\section*{Undulator wavelength and off-axis red shift: limits and scaling}

\textbf{Student.} A ring stores electrons of total energy $E_e=6$ GeV, its planar undulator has period $L=18$ mm, and a scattering measurement needs photons of 20 keV, a wavelength of 62.0 pm. How can a period of millimetres set so small a wavelength?

\textbf{Lecturer.} Take one classical electron, of charge $-e$ and mass $m_e$, moving in vacuum in the plane $y=0$, where the field is $B_y=B_0\sin(2\pi z/L)$. It obeys the Lorentz force without radiation reaction, so its Lorentz factor $\gamma=E_e/(m_ec^2)$ and speed $\beta c$ are constant. Its mean velocity lies along $z$, and a distant observer receives wavelength $\lambda$ at angle $\theta$ to that axis. The seven quantities $\lambda$, $L$, $B_0$, $E_e$, $e$, $m_e$, $c$ involve four SI base dimensions and form three dimensionless groups. Hence
\begin{equation}
\lambda=L\,f(\gamma,K,\theta),\qquad K=\frac{eB_0L}{2\pi m_ec},
\end{equation}
where the $2\pi$ in the deflection parameter $K$ is a convention.

\textbf{Student.} That leaves $f$ arbitrary. Dimensions cannot tell $\gamma$ from $\gamma^2$.

\textbf{Lecturer.} The trajectory fixes $f$. With $\phi=2\pi z/L$, the force law $dp_x/dz=eB_y$ integrates to $v_x=-(cK/\gamma)\cos\phi$. Constant speed then determines $v_z$, which stays positive provided $K<\gamma\beta$. One period takes a time $T$ given by
\begin{equation}\label{eq:transit}
\frac{cT}{L}=\frac{1}{2\pi}\int_0^{2\pi}\frac{d\phi}{\sqrt{1-(1+K^2\cos^2\phi)/\gamma^2}}.
\end{equation}
Each period repeats the previous one, later by $T$ and closer to the observer by $L\cos\theta$. The received field thus has period $T-(L/c)\cos\theta$, and its harmonic $m=1,2,\dots$ has
\begin{equation}\label{eq:res}
m\lambda_m=cT-L\cos\theta.
\end{equation}

\textbf{Student.} Nothing there looks small.

\textbf{Lecturer.} For a slow electron it is not. Write the root in \eqref{eq:transit} as $\beta\sqrt{1-K^2\cos^2\phi/(\gamma\beta)^2}$ and expand for $K\ll\gamma\beta$:
\begin{equation}
m\lambda_m=\frac{L}{\beta}\left[1-\beta\cos\theta+\frac{K^2}{4\gamma^2\beta^2}+\dots\right].
\end{equation}
For $\beta\ll1$ the fundamental has the transit frequency $\beta c/L$, with a Doppler correction. On axis and for $K\to0$, $\lambda_1=L(1/\beta-1)$, which falls below $L$ at the crossover $\beta=1/2$.

For $\gamma^2\gg1+K^2$ and $\theta\ll1$, the two terms of \eqref{eq:res} nearly cancel. Expanding both, with the averages $\langle\cos^2\phi\rangle=1/2$ and $\langle\cos^4\phi\rangle=3/8$, gives
\begin{equation}\label{eq:series}
\frac{m\lambda_m}{L}=\frac{1+K^2/2}{2\gamma^2}+\frac{\theta^2}{2}+\frac{3\left[1+K^2+(3/8)K^4\right]}{8\gamma^4}-\frac{\theta^4}{24}+\dots
\end{equation}
The first two terms are the undulator equation,
\begin{equation}\label{eq:und}
\lambda_m=\frac{L}{2m\gamma^2}\left(1+\frac{K^2}{2}+\gamma^2\theta^2\right).
\end{equation}
The on-axis fundamental is small because it is the distance by which light outruns the electron in one period.

\textbf{Student.} You kept a small difference and discarded other small terms. Does that not require small $K$?

\textbf{Lecturer.} On axis the third term of \eqref{eq:series}, divided by the first, is
\begin{equation}\label{eq:delta}
\delta=\frac{3\left[1+K^2+(3/8)K^4\right]}{4\gamma^2(1+K^2/2)}.
\end{equation}
It tends to $3/(4\gamma^2)$ for $K\ll1$ and to $(3/4)^2K^2/\gamma^2$ for $K\gg1$, so the requirement is $K\ll\gamma$. The fourth term, relative to the first two, is smaller than $\theta^2/12$ in magnitude. Both $K$ and $\gamma\theta$ may therefore be large.

\textbf{Student.} Then what separates a weak field from a strong one?

\textbf{Lecturer.} Convert \eqref{eq:und} to the photon energy $E_m=hc/\lambda_m$:
\begin{equation}\label{eq:energy}
E_m=\frac{mE_0}{(1+K^2/2)(1+u^2)},\qquad E_0=\frac{2\gamma^2hc}{L},
\end{equation}
where
\begin{equation}
u=\frac{\theta}{\theta_c},\qquad \theta_c=\frac{\sqrt{1+K^2/2}}{\gamma}.
\end{equation}
On axis, the geometric series gives
\begin{equation}\label{eq:Klimits}
\frac{E_m(0)}{mE_0}=
\begin{cases}
1-K^2/2+\dots, & K<\sqrt2,\\[2pt]
(2/K^2)\,(1-2/K^2+\dots), & K>\sqrt2.
\end{cases}
\end{equation}
At the crossover $K=\sqrt2$, the delay from the wiggling path equals the delay from travelling slower than light. Well below it, $\lambda_m\propto L/\gamma^2$, independent of the field at leading order. Well above it, $\lambda_m\propto L^3B_0^2/\gamma^2$.

\textbf{Student.} So I lower the field until the fundamental reaches 20 keV.

\textbf{Lecturer.} It never gets there. Here $\gamma=11742$ and $E_0=18.99$ keV, and both $K$ and $\theta$ lower $E_1$ from that ceiling. The fundamental would need an electron energy above 6.16 GeV at this period, or a period below 17.1 mm at this energy.

\textbf{Student.} Then I take the second harmonic.

\textbf{Lecturer.} It vanishes on axis. After half a period $v_x$ has reversed while $v_z$ repeats, so the on-axis field changes sign after half its period, and its even Fourier coefficients are zero. The lowest harmonic left is $m=3$. Setting $E_3(0)=20$ keV in \eqref{eq:energy} gives
\begin{equation}
K=\sqrt{2\left(\frac{3E_0}{E_3(0)}-1\right)}=1.923,\qquad B_0=1.14\ \mathrm{T}.
\end{equation}
At this point \eqref{eq:delta} gives a correction of 19 parts per billion.

\textbf{Student.} That $K$ exceeds $\sqrt2$, so I can use the strong-field limit.

\textbf{Lecturer.} Its expansion parameter is still $s=2/K^2=0.541$. Relative to \eqref{eq:energy}, the leading strong-field term of \eqref{eq:Klimits} is $1+s$, or 54\% too high. Two terms give $1-s^2$, or 29\% too low. This setting needs the whole factor $1+K^2/2$.

\textbf{Student.} And off axis? I would expect the red shift to set in at $1/\gamma$.

\textbf{Lecturer.} The scale is $\theta_c$. For $K\ll1$ it is $(1+K^2/4+\dots)/\gamma$, as you expect. For $K\gg1$ it is $K(1+1/K^2+\dots)/(\sqrt2\,\gamma)$, whose leading term is the root-mean-square slope of the orbit. Here $\theta_c=144\ \mu$rad, against $1/\gamma=85.2\ \mu$rad. By \eqref{eq:energy}, all harmonics share one fractional shift:
\begin{equation}\label{eq:ulimits}
\frac{E_m(\theta)}{E_m(0)}=\frac{1}{1+u^2}=
\begin{cases}
1-u^2+\dots, & u<1,\\[2pt]
u^{-2}\,(1-u^{-2}+\dots), & u>1.
\end{cases}
\end{equation}
At the crossover $u=1$ the energy is halved. The table compares \eqref{eq:energy} with the two-term series of the appropriate regime.

\begin{center}
\begin{tabular}{cccc}
\hline
$\theta$ ($\mu$rad) & $u$ & $E_3$ (keV) & two terms (keV)\\
\hline
10 & 0.0696 & 19.90 & 19.90\\
50 & 0.348 & 17.84 & 17.58\\
300 & 2.09 & 3.735 & 3.538\\
900 & 6.26 & 0.4975 & 0.4972\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} For large $u$, \eqref{eq:und} becomes $L\theta^2/(2m)$. How can the electron energy drop out?

\textbf{Lecturer.} The geometric path difference $L(1-\cos\theta)$ then exceeds the electron's lag $cT-L$ by the factor $u^2$. For $\theta_c\ll\theta\ll1$, \eqref{eq:series} reads
\begin{equation}
m\lambda_m=\frac{L\theta^2}{2}\left(1+\frac{\theta_c^2}{\theta^2}-\frac{\theta^2}{12}+\dots\right).
\end{equation}
The two corrections cancel at a second crossover, $\theta_*=(12\theta_c^2)^{1/4}=22.3$ mrad. Beyond it, the term that \eqref{eq:und} omits from the cosine outweighs the whole contribution of $\gamma$ and $K$.

The photon energy $E_3$ from \eqref{eq:energy} is plotted against $\theta$, well below $\theta_*$, for $E_e=6$ GeV and for half that electron energy, with $L=18$ mm and $K=1.923$ held fixed. At the full electron energy it stays near 20 keV at small angles and is halved at $\theta_c=144\ \mu$rad, beyond $1/\gamma$. The two curves start a factor of 4 apart, but at large angles both approach the line $6hc/(L\theta^2)$, which contains neither $\gamma$ nor $K$.

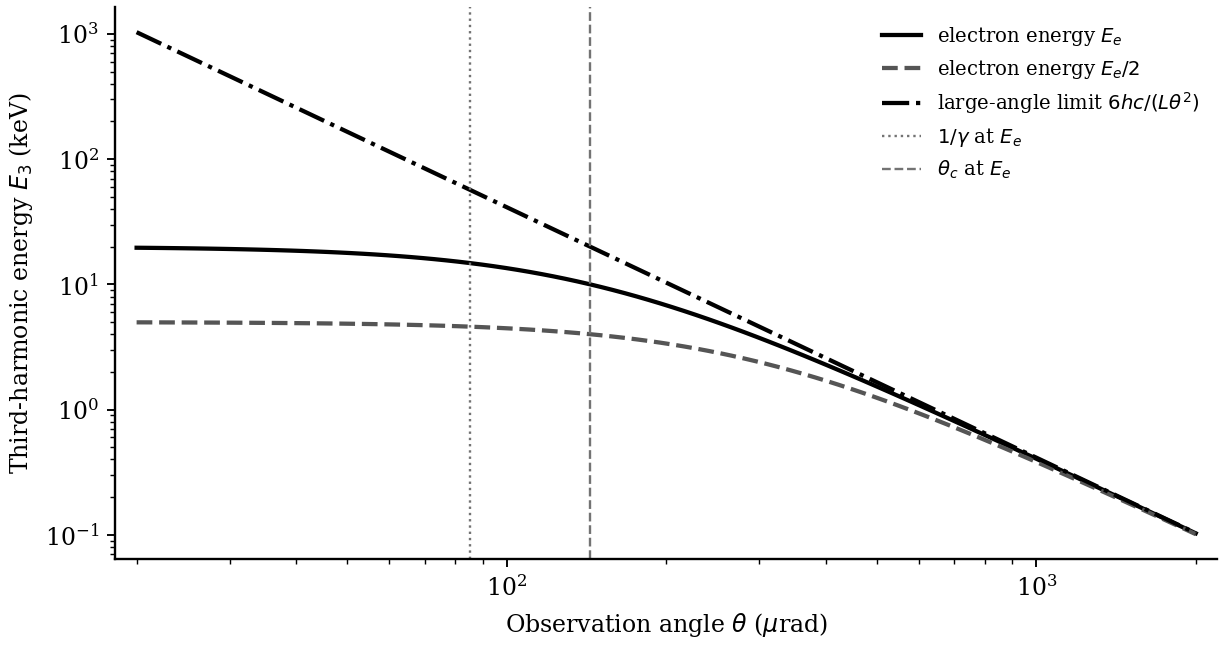

\textbf{Student.} Then any aperture well inside $\theta_c$ keeps my line in place.

\textbf{Lecturer.} The shift must be compared with the line width. An undulator of $N$ identical periods sends $N$ equal pulses, spaced by $\lambda_1/c$. At photon energy $E$, summing their phases multiplies the single-pulse intensity spectrum by
\begin{equation}
S=\left|\sum_{n=0}^{N-1}e^{2\pi inx}\right|^2=\frac{\sin^2(\pi Nx)}{\sin^2(\pi x)},\qquad x=\frac{E}{E_1(\theta)}.
\end{equation}
This factor peaks at $x=m$ and first vanishes at $x=m\pm1/N$, so the relative width from peak to zero is $1/(mN)$. With a monochromator fixed at $E_m(0)$, $x=m(1+u^2)$, and the first zero lies at
\begin{equation}
\theta_N=\frac{\theta_c}{\sqrt{mN}}=\sqrt{\frac{2\lambda_m(0)}{NL}}.
\end{equation}
For $\theta\ll\theta_N$, expanding the sines about $x=m$ gives
\begin{equation}
\frac{S}{N^2}=1-\frac{\pi^2}{3}\left(1-\frac{1}{N^2}\right)\left(\frac{\theta}{\theta_N}\right)^4+\dots
\end{equation}
Beyond $\theta_N$ the main peak of harmonic $m$ has moved off the selected energy.

For a model undulator with an assumed $N=100$, $\theta_N=8.30\ \mu$rad, smaller than $\theta_c$ by a factor of 17.3. At that angle the third harmonic is red-shifted by $E_m(0)/(mN+1)=66.4$ eV. At an assumed distance of 30 m, the central peak of $S$ for 20 keV photons fills a disc of radius 0.249 mm.